\section{Stress at a circular hole in an orthotropic plate}

A plate with a traction-free circular hole of radius $a$ carries a uniform tension $p$ along its principal axis 1, far from the hole. At the two rim points on axis 2 the stress along axis 1 is $Kp$, with
\begin{equation}
K=1+\sqrt{2\left(\sqrt{\frac{E_1}{E_2}}-\nu_{12}\right)+\frac{E_1}{G_{12}}}.
\label{eq:K}
\end{equation}
The six problems below derive this formula, find the stress around the whole rim, and apply both to a copper single-crystal foil. In one of the two foil orientations treated, the largest rim stress lies away from axis 2, so $K$ is defined here by its position and not as a maximum.

\textbf{Premises.} The plate is homogeneous, linearly elastic, unbounded in its plane and in plane stress, and strains are small.

\textbf{Conventions.} Axes 1 and 2 are $x$ and $y$, with the origin at the hole centre. The angle $\theta$ is measured from axis 1. We write $\sigma_6=\sigma_{12}$ and use the engineering shear strain $\varepsilon_6=2\varepsilon_{12}$. Hooke's law is $\varepsilon_i=\sum_j S_{ij}\sigma_j$ with $i,j=1,2,6$ and a symmetric, positive definite $S$. The ratio $\nu_{12}$ is $-\varepsilon_2/\varepsilon_1$ under stress along axis 1.

\subsection{Problem 1: the characteristic equation}

Derive the stresses from a function $U$ through $\sigma_1=U_{,yy}$, $\sigma_2=U_{,xx}$, $\sigma_6=-U_{,xy}$. For which $\mu$ is $U=F(x+\mu y)$ a solution for every smooth $F$?

\textbf{Solution.} Equilibrium without body forces holds identically. Compatibility remains:
\begin{equation}
\varepsilon_{1,yy}+\varepsilon_{2,xx}-\varepsilon_{6,xy}=0.
\label{eq:compat}
\end{equation}
The trial function gives $(\sigma_1,\sigma_2,\sigma_6)=(\mu^2,1,-\mu)F''$. Each $y$-derivative in \eqref{eq:compat} brings a factor $\mu$, so the condition reads $\mu^2\varepsilon_1+\varepsilon_2-\mu\varepsilon_6=0$. Inserting Hooke's law yields
\begin{equation}
S_{11}\mu^4-2S_{16}\mu^3+(2S_{12}+S_{66})\mu^2-2S_{26}\mu+S_{22}=0.
\label{eq:quartic}
\end{equation}

\subsection{Problem 2: sum and product of the roots}

Show that \eqref{eq:quartic} has no real root. Then take axes 1 and 2 along the principal axes of an orthotropic plate, write $\mu=i\beta$, and find the sum and product of the two $\beta$ with positive real part.

\textbf{Solution.} With $v=(\mu^2,1,-\mu)$ the left side of \eqref{eq:quartic} is the quadratic form $v^{T}Sv$. For real $\mu$ the vector $v$ is real and nonzero, so the form is positive and cannot vanish.

For the orthotropic plate $S_{16}=S_{26}=0$, $S_{11}=1/E_1$, $S_{22}=1/E_2$, $S_{12}=-\nu_{12}/E_1$ and $S_{66}=1/G_{12}$. Multiplying \eqref{eq:quartic} by $E_1$ gives
\begin{equation}
\beta^4-m\beta^2+k^2=0,\qquad m=\frac{E_1}{G_{12}}-2\nu_{12},\qquad k=\sqrt{\frac{E_1}{E_2}}.
\label{eq:beta}
\end{equation}
A negative $\beta^2$ would make $\mu$ real, which is excluded. The two values of $\beta^2$ are therefore both positive or complex conjugates. Choosing $\operatorname{Re}\beta>0$, we get two positive numbers or a conjugate pair. In both cases $\beta_1\beta_2$ and $\beta_1+\beta_2$ are positive. Since $\beta_1^2\beta_2^2=k^2$ and $\beta_1^2+\beta_2^2=m$,
\begin{equation}
\beta_1\beta_2=k,\qquad \beta_1+\beta_2=n,\qquad n=\sqrt{m+2k}.
\label{eq:nk}
\end{equation}

\subsection{Problem 3: the field outside the hole}

Let $\beta_1\neq\beta_2$ and $z_j=x+i\beta_j y$. Add to the uniform tension a correction $U=2\operatorname{Re}[F_1(z_1)+F_2(z_2)]$, and find $\Phi_j=F_j'$ such that the rim is free of traction.

\textbf{Solution.} On the rim the outward radial direction is $(\cos\theta,\sin\theta)$. Let $s$ be the arc length in the direction of growing $\theta$. For the total stress function, the chain rule gives
\begin{equation}
\frac{dU_{,y}}{ds}=\sigma_1\cos\theta+\sigma_6\sin\theta,\qquad
\frac{dU_{,x}}{ds}=-(\sigma_6\cos\theta+\sigma_2\sin\theta).
\end{equation}
The right sides are the traction components, up to sign. A free rim thus requires $U_{,x}$ and $U_{,y}$ to be constant along it. The constants may be set to zero, because terms linear in $x$ and $y$ carry no stress. The uniform tension has the stress function $py^2/2$, so the correction must satisfy, at $r=a$,
\begin{equation}
2\operatorname{Re}(\Phi_1+\Phi_2)=0,\qquad
2\operatorname{Re}(i\beta_1\Phi_1+i\beta_2\Phi_2)=-pa\sin\theta.
\label{eq:bc}
\end{equation}
Introduce $\zeta_j$ by
\begin{equation}
z_j=\frac a2\left[(1+\beta_j)\zeta_j+\frac{1-\beta_j}{\zeta_j}\right].
\label{eq:map}
\end{equation}
On the rim both variables equal $e^{i\theta}$. Two different points $\zeta,\zeta'$ with the same $z_j$ would need $\zeta\zeta'=(1-\beta_j)/(1+\beta_j)$. This has modulus below 1 because $\operatorname{Re}\beta_j>0$, so the map is one-to-one for $|\zeta_j|\ge1$.

Try $\Phi_j=A_j/\zeta_j$, which is single-valued and gives stresses that vanish at infinity. The first condition in \eqref{eq:bc} requires $A_1+A_2=0$. The second requires $i\beta_1A_1+i\beta_2A_2=-ipa/2$. Hence
\begin{equation}
A_1=-A_2=-\frac{pa}{2(\beta_1-\beta_2)}.
\label{eq:A}
\end{equation}

\subsection{Problem 4: the rim stress and $K$}

Find the hoop stress $\sigma_\theta$ on the rim, and from it $K$. Check the isotropic plate.

\textbf{Solution.} Differentiating $\Phi_j$ through \eqref{eq:map} gives on the rim
\begin{equation}
\Phi_j'(z_j)=-\frac{A_j}{a}\,\frac{e^{-i\theta}}{\beta_j\cos\theta+i\sin\theta}.
\label{eq:dphi}
\end{equation}
The radial and shear components vanish there, so $\sigma_\theta$ equals the trace $\sigma_1+\sigma_2$:
\begin{equation}
\sigma_\theta=p+2\operatorname{Re}\left[(1-\beta_1^2)\Phi_1'+(1-\beta_2^2)\Phi_2'\right].
\end{equation}
Insert \eqref{eq:A} and \eqref{eq:dphi} and bring the two fractions to a common denominator. The factor $\beta_1-\beta_2$ cancels:
\begin{equation}
\frac{\sigma_\theta}{p}=1-\operatorname{Re}\frac{e^{-i\theta}\left[(1+k)\cos\theta+in\sin\theta\right]}{k\cos^2\theta-\sin^2\theta+in\sin\theta\cos\theta}.
\end{equation}
Taking the real part, and using $\sin^2\theta+\cos^2\theta=1$ to factor the numerator, we obtain
\begin{equation}
\frac{\sigma_\theta}{p}=\frac{(1+n)\sin^2\theta-k\cos^2\theta}{\sin^4\theta+(n^2-2k)\sin^2\theta\cos^2\theta+k^2\cos^4\theta}.
\label{eq:hoop}
\end{equation}
At $\theta=90^\circ$ this is $K=1+n$. With $n^2=m+2k$ from \eqref{eq:nk} it becomes \eqref{eq:K}.

The denominator has a direct meaning. A unit stress along the rim tangent has components $(\sin^2\theta,\cos^2\theta,-\sin\theta\cos\theta)$. Its quadratic form with $S$ is $1/E_t$, where $E_t$ is Young's modulus along the tangent. The denominator of \eqref{eq:hoop} equals $E_1/E_t$, so for a given numerator a stiffer tangent direction carries a larger hoop stress in magnitude.

In the isotropic plate $E_1=E_2=E$ and $G=E/[2(1+\nu)]$. Then $k=1$ and $n^2=2(1-\nu)+2(1+\nu)=4$, which gives $K=3$. Here $\beta_1=\beta_2$, and the result follows as the limit of distinct roots, since \eqref{eq:hoop} depends continuously on $k$ and $n$.

\subsection{Problem 5: $K$ for a copper (001) foil}

A copper single-crystal foil has the normal [001]. Find $K$ for tension along [100] and along [110]. The elastic constants at room temperature, as listed by Blaschke, are $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa.

\textbf{Solution.} Inverting the cubic stiffness matrix gives
\begin{equation}
S_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
S_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad
S_{44}=\frac1{C_{44}}.
\end{equation}
In plane stress these crystal compliances enter the plate law directly. For tension along [100], the plate has $S_{22}=S_{11}$ and $S_{66}=S_{44}$.

For tension along [110], rotate the plate axes by $45^\circ$ about the normal. With primes for the rotated axes,
\begin{equation}
S'_{11}=\frac{S_{11}+S_{12}}2+\frac{S_{44}}4,\quad
S'_{12}=\frac{S_{11}+S_{12}}2-\frac{S_{44}}4,\quad
S'_{66}=2(S_{11}-S_{12}),
\end{equation}
while $S'_{22}=S'_{11}$ and $S'_{16}=S'_{26}=0$. Both orientations have $k=1$, so $n^2=(2S_{11}+2S_{12}+S_{66})/S_{11}$, with primed compliances for [110]. The sums collapse:
\begin{equation}
n_{100}^2=\frac{4S'_{11}}{S_{11}}=\frac{4E_{100}}{E_{110}},\qquad
n_{110}^2=\frac{4S_{11}}{S'_{11}}=\frac{4E_{110}}{E_{100}}.
\end{equation}
Two Young's moduli therefore fix both values of $K$, and these are linked:
\begin{equation}
K_{100}=1+2\sqrt{\frac{E_{100}}{E_{110}}},\qquad (K_{100}-1)(K_{110}-1)=4.
\label{eq:pair}
\end{equation}

\begin{tabular}{lcccc}
Tension along & $E_1$ (GPa) & $\nu_{12}$ & $G_{12}$ (GPa) & $K$\\
{}[100] & 66.8 & 0.419 & 75.7 & 2.43\\
{}[110] & 131 & −0.137 & 23.6 & 3.80
\end{tabular}

The isotropic value 3 lies between the two results. Tension along the compliant direction [100] lowers $K$, and tension along the stiff direction [110] raises it.

\subsection{Problem 6: the largest rim stress in the foil}

Decide for both orientations whether $Kp$ is the largest hoop stress, and evaluate the stresses for $p=$ 10 MPa.

\textbf{Solution.} Set $k=1$ and $u=\cos^2\theta$ in \eqref{eq:hoop}:
\begin{equation}
\frac{\sigma_\theta}{p}=f(u)=\frac{1+n-(2+n)u}{1-(4-n^2)u(1-u)},\qquad 0\le u\le1.
\label{eq:f}
\end{equation}

\emph{Tension along [110].} Here $n=$ 2.80, which exceeds 2. The denominator is then at least 1 and the numerator at most $1+n$. So $f\le K$, and the largest hoop stress sits at $\theta=90^\circ$.

\emph{Tension along [100].} Here $n=$ 1.43. The derivative $f'(u)$ has the sign of
\begin{equation}
N(u)=(4-n^2)u^2-2(1+n)(2-n)u+1+n-n^2.
\end{equation}
At $u=0$ this is $1+n-n^2$, which is positive for $n<(1+\sqrt5)/2$. At $u=1$ it is $1-n$, which is negative for $n>1$. The foil meets both conditions. The hoop stress therefore grows on leaving $\theta=90^\circ$, and $f$ has one interior maximum, at the smaller root of $N$. With $r=\sqrt{2-n}$,
\begin{equation}
\cos^2\theta_*=\frac{1+n-n/r}{2+n},\qquad
\frac{\sigma_{\max}}{p}=\frac{2+r}{nr}.
\label{eq:peak}
\end{equation}
For copper $\theta_*=$ 66.7$^\circ$ and $\sigma_{\max}/p=$ 2.55. By symmetry the maximum occurs at four rim points, $\pm\theta_*$ and $180^\circ\pm\theta_*$. It exceeds $K_{100}$ by 5.0 percent.

The angle $\theta$ runs over a quarter of the rim, from axis 1 to axis 2, in the plot of $\sigma_\theta/p$ for both foil orientations, with the elastic constants of copper held fixed, and for an isotropic plate. For tension along [100] the curve peaks at $\theta_*$, marked by the vertical line, and falls slightly towards axis 2. The other two curves reach their largest values on axis 2.

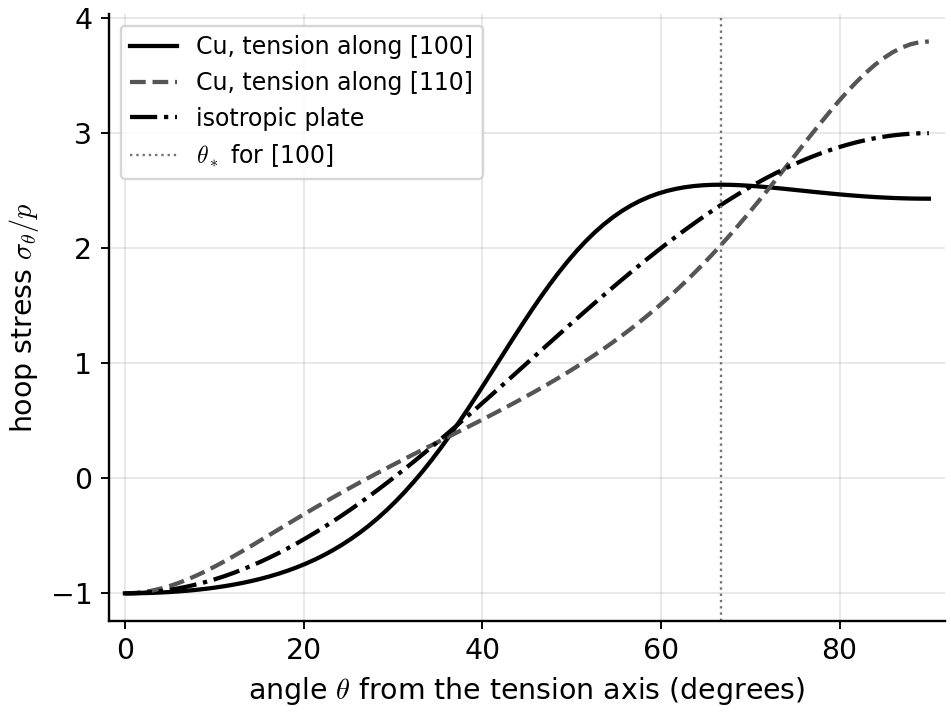

At the stated tension, the foil pulled along [100] carries 24.3 MPa at $\theta=90^\circ$ and 25.5 MPa at its four maxima. The foil pulled along [110] carries 38.0 MPa at $\theta=90^\circ$, its largest hoop stress. Turning the tension from [100] to [110] thus multiplies the largest hoop stress by 1.49.